# Size of a single Cooper pair

Two electrons that attract each other above a filled Fermi sea form a bound state with binding energy $E_b$. This page derives the pair's amplitude in momentum space, obtains from it the radius $2\hbar v_F/(\sqrt3\,E_b)$, and shows what that radius measures in real space.

## Premises and conventions

1. **Rigid Fermi sea.** The temperature is zero and the band is isotropic and parabolic, with mass $m$, Fermi wave number $k_F$, Fermi velocity $v_F=\hbar k_F/m$ and Fermi energy $E_F=\hbar v_Fk_F/2$. The role of the sea is to forbid the states $k<k_F$ to the two added electrons. One-electron energies are measured from the Fermi level: $\xi_k=\hbar^2k^2/2m-E_F$.

2. **Pair at rest.** The pair is a spin singlet with zero total momentum, in a large volume $\Omega$. Its orbital wave function depends on the separation $\mathbf r=\mathbf r_1-\mathbf r_2$ as
$$\psi(\mathbf r)=\sum_{k>k_F}g_{\mathbf k}\,e^{i\mathbf k\cdot\mathbf r},$$
where $g_{\mathbf k}=g_{-\mathbf k}$ because the spin part is antisymmetric. Every radius below refers to the separation $r$.

3. **Constant attraction in a shell.** The matrix element for scattering from $(\mathbf k',-\mathbf k')$ to $(\mathbf k,-\mathbf k)$ is $-V/\Omega$, with $V>0$, when both $\xi_k$ and $\xi_{k'}$ lie between $0$ and the Debye energy $\hbar\omega_D$. Otherwise it is zero.

4. **Thin shell.** We take $\hbar\omega_D\ll E_F$ and work to leading order in their ratio. Within the shell, $\xi_k=\hbar v_F(k-k_F)$, and the density of states per unit volume and per spin direction is a constant $N_0$. For a function of $\xi$ this gives $\sum_{\mathbf k}\to\Omega N_0\int d\xi$. The dimensionless coupling is $\lambda=N_0V$.

5. **Weak binding.** Where stated, we also take $E_b\ll\hbar\omega_D$.

## Step 1: the amplitude and the binding energy

Write the energy of the pair as $2E_F-E_b$. A state with $E_b>0$ is bound, since two free electrons outside the sea have an energy of at least $2E_F$. Projecting the Schrödinger equation on a plane wave in the shell gives

$$(2\xi_k+E_b)\,g_{\mathbf k}=\frac V\Omega\sum_{\mathbf k'\in\text{shell}}g_{\mathbf k'}\equiv C. \tag{1}$$

Above the shell the right side is zero, so $g_{\mathbf k}$ vanishes there. Inside the shell the right side does not depend on $\mathbf k$, and therefore

$$g_{\mathbf k}=\frac{C}{2\xi_k+E_b},\qquad 0<\xi_k<\hbar\omega_D. \tag{2}$$

This amplitude is isotropic, so it has the symmetry required by premise 2. A nonzero solution needs $C\ne0$. Inserting (2) into the definition of $C$ and cancelling $C$ leaves

$$1=\lambda\int_0^{\hbar\omega_D}\frac{d\xi}{2\xi+E_b}=\frac\lambda2\ln\frac{E_b+2\hbar\omega_D}{E_b}.$$

Solving for the binding energy,

$$E_b=\frac{2\hbar\omega_D}{e^{2/\lambda}-1},\qquad s\equiv\frac{E_b}{E_b+2\hbar\omega_D}=e^{-2/\lambda}. \tag{3}$$

A bound state thus exists for every $\lambda>0$. The number $s$ is the ratio of the amplitude at the top of the shell to that at the Fermi surface, and weak binding means $s\ll1$.

## Step 2: the radius as a gradient in momentum space

Consider first a continuous amplitude that is square integrable together with its gradient. Use $\mathbf r\,e^{i\mathbf k\cdot\mathbf r}=-i\nabla_{\mathbf k}e^{i\mathbf k\cdot\mathbf r}$, treat the sum as an integral and integrate by parts:

$$\mathbf r\,\psi(\mathbf r)=\sum_{\mathbf k}\left(i\nabla_{\mathbf k}g_{\mathbf k}\right)e^{i\mathbf k\cdot\mathbf r}.$$

Parseval's theorem, applied to $\mathbf r\psi$ and to $\psi$, then gives

$$\langle r^2\rangle=\frac{\int r^2|\psi|^2\,d^3r}{\int|\psi|^2\,d^3r}=\frac{\sum_{\mathbf k}|\nabla_{\mathbf k}g_{\mathbf k}|^2}{\sum_{\mathbf k}|g_{\mathbf k}|^2}. \tag{4}$$

The amplitude (2) is smooth inside the shell but jumps to zero at its two edges. A jump adds a delta function to the gradient, and the square of a delta function has no finite integral. We therefore define the pair radius by the smooth part of the gradient:

$$r_{\rm rms}^2\equiv\frac{\sum'_{\mathbf k}|\nabla_{\mathbf k}g_{\mathbf k}|^2}{\sum'_{\mathbf k}|g_{\mathbf k}|^2}, \tag{5}$$

where the prime restricts the sums to the interior of the shell. Step 4 identifies the part of the wave function whose root-mean-square radius this is, and finds the effect of the jump at $k_F$.

## Step 3: evaluating the sums

By premise 4, $\nabla_{\mathbf k}\xi_k=\hbar v_F\hat{\mathbf k}$. The chain rule applied to (2) gives

$$\nabla_{\mathbf k}g_{\mathbf k}=-\frac{2C\hbar v_F}{(2\xi_k+E_b)^2}\,\hat{\mathbf k}.$$

Both sums in (5) carry the factor $\Omega N_0|C|^2$, which cancels. What remains of the denominator is

$$\int_0^{\hbar\omega_D}\frac{d\xi}{(2\xi+E_b)^2}=\frac12\left[\frac1{E_b}-\frac1{E_b+2\hbar\omega_D}\right]=\frac{1-s}{2E_b},$$

and what remains of the numerator is

$$\int_0^{\hbar\omega_D}\frac{4\hbar^2v_F^2\,d\xi}{(2\xi+E_b)^4}=\frac{2\hbar^2v_F^2}{3}\left[\frac1{E_b^3}-\frac1{(E_b+2\hbar\omega_D)^3}\right]=\frac{2\hbar^2v_F^2}{3E_b^3}\,(1-s^3).$$

Dividing, and using $1-s^3=(1-s)(1+s+s^2)$,

$$r_{\rm rms}^2=\frac43\left(\frac{\hbar v_F}{E_b}\right)^2(1+s+s^2). \tag{6}$$

For weak binding the last factor tends to one, and

$$\boxed{\,r_{\rm rms}=\frac{2}{\sqrt3}\,\frac{\hbar v_F}{E_b}\,}\qquad(E_b\ll\hbar\omega_D\ll E_F). \tag{7}$$

In this limit the coupling and the cutoff enter the radius through $E_b$ alone.

## Step 4: what the radius measures in real space

Introduce a length $\ell$ and two scaled variables,

$$\ell=\frac{2\hbar v_F}{E_b},\qquad t=(k-k_F)\,\ell,\qquad x=\frac r\ell.$$

The amplitude is then proportional to $h(t)=1/(1+t)$, and (7) reads $r_{\rm rms}=\ell/\sqrt3$. The shell extends to $t=2\hbar\omega_D/E_b$, which we send to infinity under premise 5.

The integral of $e^{i\mathbf k\cdot\mathbf r}$ over the directions of $\mathbf k$ is $4\pi\sin(kr)/(kr)$, so $r\psi\propto\int k\,g_k\sin(kr)\,dk$. In the thin shell the prefactor $k$ becomes $k_F$, while the phase is $kr=k_Fr+tx$. The addition theorem for the sine gives

$$r\psi\propto A(x)\sin k_Fr+B(x)\cos k_Fr, \tag{8}$$

$$A(x)=\int_0^\infty h(t)\cos tx\,dt,\qquad B(x)=\int_0^\infty h(t)\sin tx\,dt.$$

The first term is the transform of $\tfrac12h(|t|)$, the part of the amplitude that is even about the Fermi surface and continuous there. The second is the transform of the odd part, $\tfrac12\operatorname{sgn}(t)\,h(|t|)$, which contains the jump.

**Normalisation.** Parseval's theorem for cosine and sine transforms gives

$$\int_0^\infty A^2\,dx=\int_0^\infty B^2\,dx=\frac\pi2\int_0^\infty h^2\,dt=\frac\pi2.$$

The radial probability density is proportional to $|r\psi|^2$. Since $k_F\ell=4E_F/E_b\gg1$, we average it over the rapid oscillation in $k_Fr$. The squares of the sine and cosine each become $1/2$, and the cross term drops out. The normalised density in $x$ is

$$p(x)=\frac{A(x)^2+B(x)^2}{\pi}, \tag{9}$$

and each term of (8) carries half of the probability.

**Second moment.** Integration by parts, with $h(0)=1$, gives

$$xA=-\int_0^\infty h'(t)\sin tx\,dt,\qquad xB=1+\int_0^\infty h'(t)\cos tx\,dt.$$

Parseval's theorem applied to the first relation yields

$$\frac{\int_0^\infty x^2A^2\,dx}{\int_0^\infty A^2\,dx}=\frac{\int_0^\infty h'^2\,dt}{\int_0^\infty h^2\,dt}=\frac13.$$

Hence $r_{\rm rms}=\ell/\sqrt3$ is the root-mean-square radius of the first term of (8).

Because $h'$ is absolutely integrable, both integrals over $h'$ in the expressions for $xA$ and $xB$ vanish as $x\to\infty$ (the Riemann–Lebesgue lemma). Thus $xA\to0$ and $xB\to1$, so that $p(x)$ approaches $1/(\pi x^2)$. The sharp Fermi edge produces a tail that can be normalised but makes the second moment of the full density (9) diverge.

At large separation the full density $p(x)$ merges with the line $1/(\pi x^2)$, and this tail comes from $B^2/\pi$, the term that contains the jump at $k_F$. The term $A^2/\pi$, whose root-mean-square radius $x=1/\sqrt3$ is marked, falls off much faster. The curves are drawn on logarithmic axes against $x=r/\ell$ for a thin shell and weak binding, where they contain no parameter of the model.

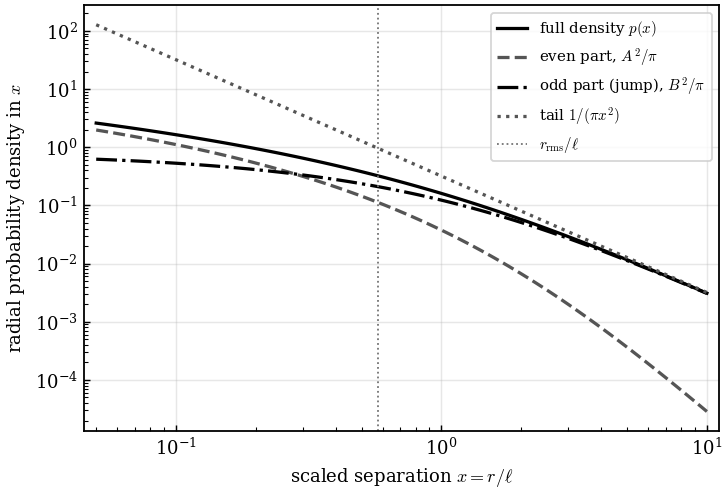

**Enclosed probability.** The size of the whole state can still be measured by the probability within a given separation. The substitution $u=x(1+t)$ turns the envelopes into

$$A=-\operatorname{Ci}(x)\cos x+\left[\tfrac\pi2-\operatorname{Si}(x)\right]\sin x,\qquad B=\operatorname{Ci}(x)\sin x+\left[\tfrac\pi2-\operatorname{Si}(x)\right]\cos x,$$

where $\operatorname{Si}(x)=\int_0^x(\sin u/u)\,du$ and $\operatorname{Ci}(x)=-\int_x^\infty(\cos u/u)\,du$. The cross terms cancel in $A^2+B^2$, so

$$P(r<r_{\rm rms})=\frac1\pi\int_0^{1/\sqrt3}\left\{\operatorname{Ci}(x)^2+\left[\tfrac\pi2-\operatorname{Si}(x)\right]^2\right\}dx. \tag{10}$$

Numerical integration gives 0.67, a value that contains no parameter of the model. The radius (7) therefore encloses about two thirds of the probability of the full pair state.

## Step 5: comparison with the electron spacing

With two spin states per wave vector, the sea has the density $n=k_F^3/(3\pi^2)$. Define the interelectron spacing as $d=n^{-1/3}=(3\pi^2)^{1/3}/k_F$. Dividing (7) by $d$ and using $\hbar v_Fk_F=2E_F$,

$$\frac{r_{\rm rms}}{d}=\frac{4}{\sqrt3\,(3\pi^2)^{1/3}}\,\frac{E_F}{E_b}. \tag{11}$$

The numerical prefactor is 0.746. Premises 4 and 5 together make $E_F/E_b$ the product of two large ratios, so the pair is far larger than the spacing of the electrons.

## Numerical illustration: a free-electron model of aluminium

We assume the free-electron mass, a Fermi velocity $v_F$ of 2.0 × 10⁶ m/s and a transition temperature $T_c$ of 1.2 K, and we set $E_b=k_BT_c$ as a further assumption. The cutoff is $\hbar\omega_D=k_B\Theta_D$, where the Debye temperature $\Theta_D$ of aluminium is 428 K (compiled value, listed by Wikipedia). The results are those of this model.

| Quantity | Formula | Value |
|---|---|---|
| Binding energy | $k_BT_c$ | 0.103 meV |
| Cutoff energy | $k_B\Theta_D$ | 36.9 meV |
| Fermi energy | $mv_F^2/2$ | 11.4 eV |
| Coupling that gives this $E_b$, from (3) | $2/\ln(1+2\hbar\omega_D/E_b)$ | 0.304 |
| Fermi wave number | $mv_F/\hbar$ | 17.3 nm⁻¹ |
| Electron spacing | $(3\pi^2)^{1/3}/k_F$ | 0.179 nm |
| Envelope length | $2\hbar v_F/E_b$ | 25.5 µm |

The ratio $\hbar\omega_D/E_F$ is 0.0032 and the ratio $E_b/\hbar\omega_D$ is 0.0028, so premises 4 and 5 are met. With $s$ equal to 0.0014, the cutoff factor in (6) raises the radius by 0.070 % over the weak-binding value.

Equation (7) gives a pair radius $r_{\rm rms}$ of **14.7 µm**, which by (11) is 8.2 × 10⁴ times the interelectron spacing.